# Boltzmann equation with position-dependent band structure

In a graded crystal both the band edge and the effective mass depend on position. The mass gradient then adds a force to the Boltzmann equation and a third term to the drift-diffusion current. This page derives both and applies them to a model of a graded SiGe base.

## Premises and conventions

1. Electrons occupy one isotropic parabolic band. Wave packets follow Hamilton's equations for the semiclassical energy
$$H(\mathbf r,\mathbf k)=E_c(\mathbf r)+\frac{\hbar^2k^2}{2m(\mathbf r)} .$$
Here $E_c$ includes the electrostatic energy, and $\mathbf r$ and $\hbar\mathbf k$ are canonically conjugate. There is no magnetic field.
2. The temperature $T$ is uniform.
3. The electron charge is $-q$ with $q>0$, and $\mathbf j$ is the charge current density. The quasi-Fermi level $E_F$ is an energy.
4. The occupation $f(\mathbf r,\mathbf k,t)$ is counted with spin factor 2, so a density is $\frac{2}{(2\pi)^3}\int(\dots)f\,d^3k$.
5. For the current, the electrons are nondegenerate and the state is stationary. Collisions are described by a relaxation time $\tau(\mathbf r,\varepsilon)$ with $\varepsilon=\hbar^2k^2/2m$, and $f$ is kept to first order in $\tau$.

## Equations of motion and Liouville's theorem

Hamilton's equations give the velocity and the force:

$$\dot{\mathbf r}=\frac1\hbar\nabla_{\mathbf k}H=\frac{\hbar\mathbf k}{m}\equiv\mathbf v,$$

$$\hbar\dot{\mathbf k}=-\nabla_{\mathbf r}H=-\nabla E_c+\frac{\hbar^2k^2}{2m^2}\nabla m .$$

The last term arises because $\nabla(1/m)=-\nabla m/m^2$. It points toward larger mass and grows with kinetic energy.

The phase-space flow has the divergence

$$\nabla_{\mathbf r}\cdot\dot{\mathbf r}+\nabla_{\mathbf k}\cdot\dot{\mathbf k}
=-\frac{\hbar\mathbf k\cdot\nabla m}{m^2}+\frac{\hbar\mathbf k\cdot\nabla m}{m^2}=0 .$$

Each part is nonzero when the mass varies along $\mathbf k$, but the two cancel. This is Liouville's theorem for the graded band.

Between collisions the number of electrons is conserved, so $f$ obeys a continuity equation in phase space. Collisions add a source $C[f]$:

$$\partial_tf+\nabla_{\mathbf r}\cdot(\dot{\mathbf r}f)+\nabla_{\mathbf k}\cdot(\dot{\mathbf k}f)=C[f].$$

Expanding the products and using the vanishing divergence gives the Boltzmann equation

$$\partial_tf+\frac{\hbar\mathbf k}{m}\cdot\nabla_{\mathbf r}f
+\frac1\hbar\left(-\nabla E_c+\frac{\hbar^2k^2}{2m^2}\nabla m\right)\cdot\nabla_{\mathbf k}f=C[f].$$

## The equilibrium distribution is stationary

Define the streaming operator $D=\dot{\mathbf r}\cdot\nabla_{\mathbf r}+\dot{\mathbf k}\cdot\nabla_{\mathbf k}$. Applied to $H$ it gives

$$DH=\frac1\hbar\left(\nabla_{\mathbf k}H\cdot\nabla_{\mathbf r}H-\nabla_{\mathbf r}H\cdot\nabla_{\mathbf k}H\right)=0 .$$

By the chain rule, $Df_0(H)=f_0'(H)\,DH=0$ for any differentiable $f_0$. In particular, the Fermi function

$$f_0=\frac{1}{e^{(H-E_F)/k_BT}+1}$$

with uniform $E_F$ and $T$ is unchanged by streaming. Detailed balance makes its collision term vanish, so it is a stationary solution in the graded crystal. Without the mass force this cancellation would fail wherever $\nabla m\neq0$.

## First-order solution out of equilibrium

Let $E_F(\mathbf r)$ now vary, and define the nondegenerate local distribution

$$f_{le}=\exp\left[\frac{E_F(\mathbf r)-H(\mathbf r,\mathbf k)}{k_BT}\right],\qquad
C[f]=-\frac{f-f_{le}}{\tau}.$$

Collisions conserve electrons, so $E_F(\mathbf r)$ is chosen such that $\int (f-f_{le})/\tau\;d^3k=0$.

Write $f=f_{le}+f_1+\dots$, where $f_1$ is of first order in $\tau$. The stationary equation $Df=-(f-f_{le})/\tau$ then gives $f_1=-\tau Df_{le}$, because $\tau Df_1$ is of second order. Since $DH=0$ and $E_F$ does not depend on $\mathbf k$,

$$Df_{le}=\frac{f_{le}}{k_BT}\left(DE_F-DH\right)=\frac{f_{le}}{k_BT}\,\mathbf v\cdot\nabla E_F ,$$

$$f_1=-\frac{\tau f_{le}}{k_BT}\,\mathbf v\cdot\nabla E_F .$$

The gradients of $E_c$ and $m$ enter $f_1$ through $\nabla E_F$ alone. Because $f_1$ is odd in $\mathbf k$, it satisfies the conservation condition and contributes nothing to the density. To this order $n$ is therefore the density of $f_{le}$.

## Current as a gradient of the quasi-Fermi level

The even function $f_{le}$ carries no current, so

$$\mathbf j=-q\,\frac{2}{(2\pi)^3}\int\mathbf v f_1\,d^3k
=\frac{q}{k_BT}\,\frac{2}{(2\pi)^3}\int\tau\,\mathbf v(\mathbf v\cdot\nabla E_F)f_{le}\,d^3k .$$

Both $\tau$ and $f_{le}$ depend on $\mathbf k$ through $k^2$. The off-diagonal averages of $v_iv_j$ therefore vanish, and the three diagonal ones are equal. With $\langle\cdot\rangle$ the average over $f_{le}$,

$$\mathbf j=n\mu_n\nabla E_F,\qquad \mu_n=\frac{q}{k_BT}\langle\tau v_x^2\rangle .$$

If $\tau$ does not depend on $\mathbf k$, equipartition $\langle v_x^2\rangle=k_BT/m$ gives $\mu_n=q\tau/m$.

## Current in terms of density, band edge and mass

The Gaussian integral over $f_{le}$ yields

$$n=N_c\,e^{(E_F-E_c)/k_BT},\qquad
N_c(\mathbf r)=2\left(\frac{m(\mathbf r)k_BT}{2\pi\hbar^2}\right)^{3/2}.$$

Solving for the quasi-Fermi level gives $E_F=E_c+k_BT\ln n-k_BT\ln N_c$. At uniform temperature $\nabla\ln N_c=\frac32\nabla\ln m$, hence

$$\nabla E_F=\nabla E_c+k_BT\,\nabla\ln n-\tfrac32k_BT\,\nabla\ln m .$$

Multiplication by $n\mu_n$ gives the result:

$$\boxed{\;\mathbf j=\mu_n\left[n\nabla E_c+k_BT\,\nabla n-\tfrac32\,n k_BT\,\nabla\ln m\right]=n\mu_n\nabla E_F\;}$$

In equilibrium $\nabla E_F=0$ and the three terms cancel. If $E_c$ is also uniform, then $n\propto m^{3/2}$, and the mass term balances diffusion.

## Where the factor 3/2 comes from

For $\tau$ independent of $\mathbf k$, the mass term also follows from momentum balance. Multiply the stationary equation in divergence form by $\hbar k_i$, put $f_{le}$ on the left-hand side, and integrate over $\mathbf k$.

- **Position part.** Since $\frac{2}{(2\pi)^3}\int\hbar k_iv_jf_{le}\,d^3k=nk_BT\,\delta_{ij}$, this part gives $\partial_i(nk_BT)$.
- **Wave-vector part.** Integration by parts gives minus the mean force density. With $\langle\hbar^2k^2/2m\rangle=\frac32k_BT$ this is $n\,\partial_iE_c-\frac32nk_BT\,\partial_i\ln m$.
- **Collision part.** With $\hbar\mathbf k=m\mathbf v$,
$$-\frac{m}{\tau}\,\frac{2}{(2\pi)^3}\int v_if_1\,d^3k=\frac{m j_i}{q\tau}=\frac{j_i}{\mu_n}.$$

Equating the sum of the first two parts to the third reproduces the boxed current. The factor $\frac32$ is thus the mean kinetic energy in units of $k_BT$, which sets the mean mass force.

## Illustration: electrons crossing a graded SiGe base

Consider a model of a p-type graded base between $x=0$ (emitter edge) and $x=W$ (collector edge), with $W=$ 100 nm and $T=$ 300 K. The electron densities at the edges are set to $n_0=$ 2 × 10¹⁶ cm⁻³ and $n_W=$ 10¹⁶ cm⁻³. Recombination is left out.

The band parameters are assumed, with one isotropic band standing for the conduction band:

- $E_c$ falls linearly by $\Delta E=$ 50 meV from $x=0$ to $x=W$.
- The mass changes from $m_0=$ 0.36 $m_e$ to $m_W=$ 0.30 $m_e$, with $\ln m$ linear in $x$ and $m_e$ the free-electron mass.
- The mobility is uniform, $\mu_n=$ 200 cm²/(V s), with $\tau$ independent of $\mathbf k$.

**Step 1: one dimensionless slope.** The band-edge and mass terms have the same form here, and the current becomes

$$j=\mu_nk_BT\left(\frac{dn}{dx}-\frac{\eta}{W}n\right),\qquad
\eta=\frac{\Delta E}{k_BT}+\frac32\ln\frac{m_W}{m_0}.$$

The two contributions to $\eta$ are 1.93 from the band edge and −0.273 from the mass, so $\eta=$ 1.66.

**Step 2: density profile.** Integrating the stationary Boltzmann equation over $\mathbf k$ gives $dj/dx=0$. With $j$ constant, the equation of step 1 is linear, and its solution is a constant plus a multiple of $e^{\eta x/W}$. The edge densities fix both coefficients:

$$n(x)=n_0-(n_0-n_W)\,\frac{e^{\eta x/W}-1}{e^{\eta}-1}.$$

**Step 3: current.** Inserting this profile in step 1 gives

$$j=-\frac{\mu_nk_BT}{W}\,\eta\left(n_0+\frac{n_0-n_W}{e^\eta-1}\right).$$

The three terms of the boxed result, evaluated at each edge in A/mm², are:

| Term | $x=0$ | $x=W$ |
|---|---|---|
| Band edge, $\mu_nn\,dE_c/dx$ | −32.0 | −16.0 |
| Diffusion, $\mu_nk_BT\,dn/dx$ | −3.23 | −17.0 |
| Mass, $-\frac32\mu_nnk_BT\,d\ln m/dx$ | 4.53 | 2.27 |
| Total $j$ | −30.7 | −30.7 |

The negative total means that electrons move toward the collector. The mass term has the opposite sign because the mass falls in that direction.

How do the three terms share the constant current between the edges? The plot shows them across the base at $T=$ 300 K, with $\Delta E=$ 50 meV, the mass falling from 0.36 $m_e$ to 0.30 $m_e$, and the edge densities and mobility given above. Toward the collector the band-edge and mass terms shrink in magnitude while diffusion grows, so that their sum stays on the horizontal line.

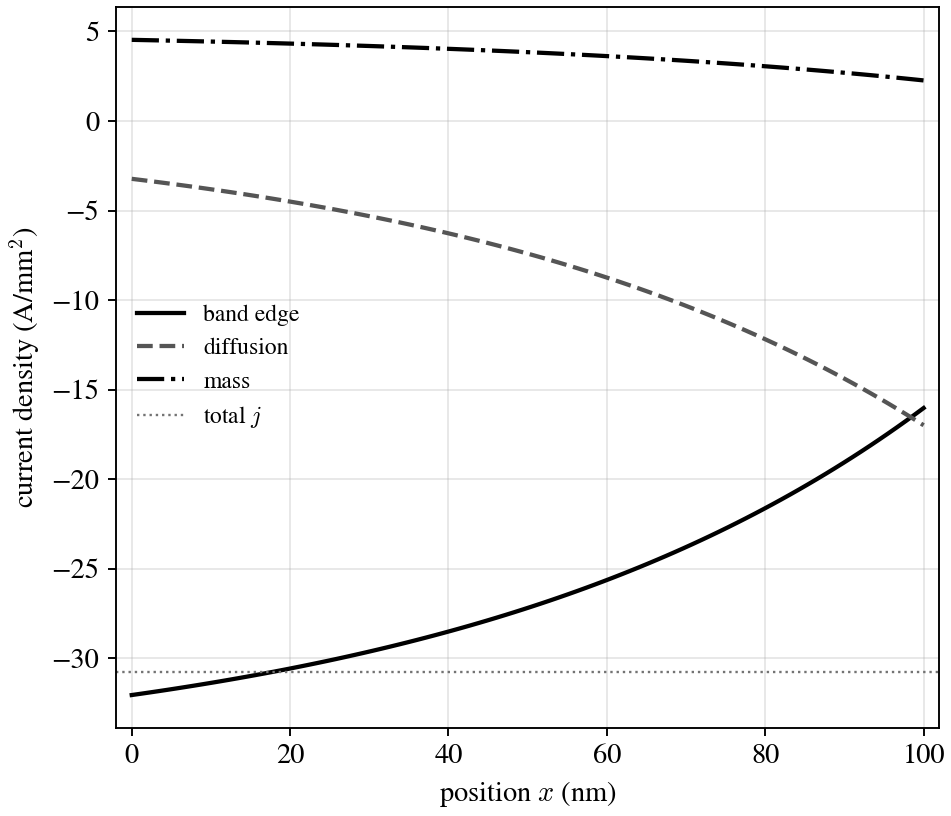

**Step 4: effect of the mass gradient.** Dropping the mass term replaces $\eta$ by $\Delta E/k_BT$ and gives $j=$ −34.8 A/mm². In this model the omission overstates the magnitude of the current by 13.0 percent.

**Step 5: premises.** At the emitter edge $n_0/N_c=$ 0.00369, and at the collector edge $n_W/N_c=$ 0.00243. Both are below one hundredth, as the nondegenerate form requires. The slope $|dE_F/dx|=|j|/(n\mu_n)$ is largest at the collector edge, where $n$ is smallest. There, for $v_x=\sqrt{k_BT/m_W}$ and $\tau=\mu_nm_W/q$, the ratio $|f_1|/f_{le}$ is 0.156, below one fifth.